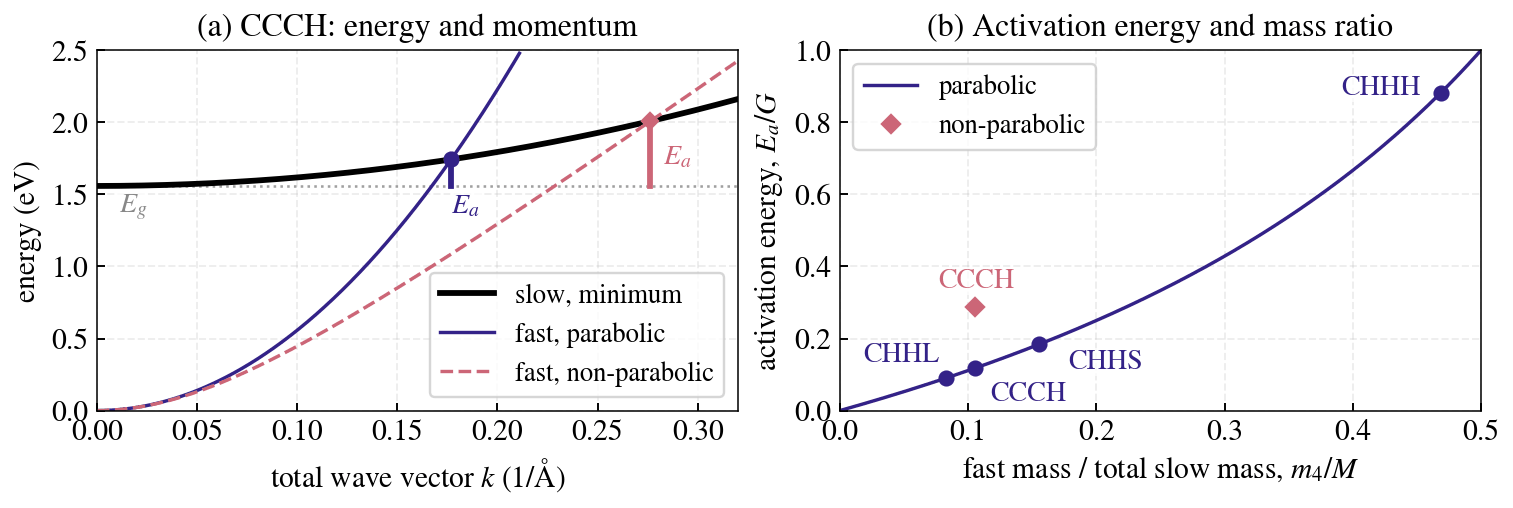

**Task.** In panel (a), order the three curves at $k = 0.2$ Å⁻¹ from lightest to heaviest. Take mass as $\hbar^2k^2/2E$, with $E$ the rise above the curve's own starting point. Which point in (b) has a misleading horizontal position?

**Reasoning.** At equal $k$, the smaller rise means the larger mass: solid blue, dashed, black. The dashed electron starts out as light as the blue one and grows heavier with energy.

This is a band model of direct Auger recombination. In CCCH, the fast electron takes the momentum $k$ of two slow electrons and a heavy hole (total mass $M$). So where the curves cross, the coloured bar $E_a$ divided by the crossing's full height is the mass ratio. For the salmon crossing that is $0.45/2.0 \approx 0.22$.

Now find the salmon diamond in (b). It is plotted at the band-edge mass $m_4$. Slide it horizontally to the curve and read the axis below: the curve holds once the mass is taken at the threshold energy. In a real crystal, side valleys lie below that energy, so the electron may leave this band valley.

**New case.** All four carriers are parabolic and equally heavy. Enter (b) at $m_4/M = 1/3$. What fraction of the released energy $G$ is the activation energy?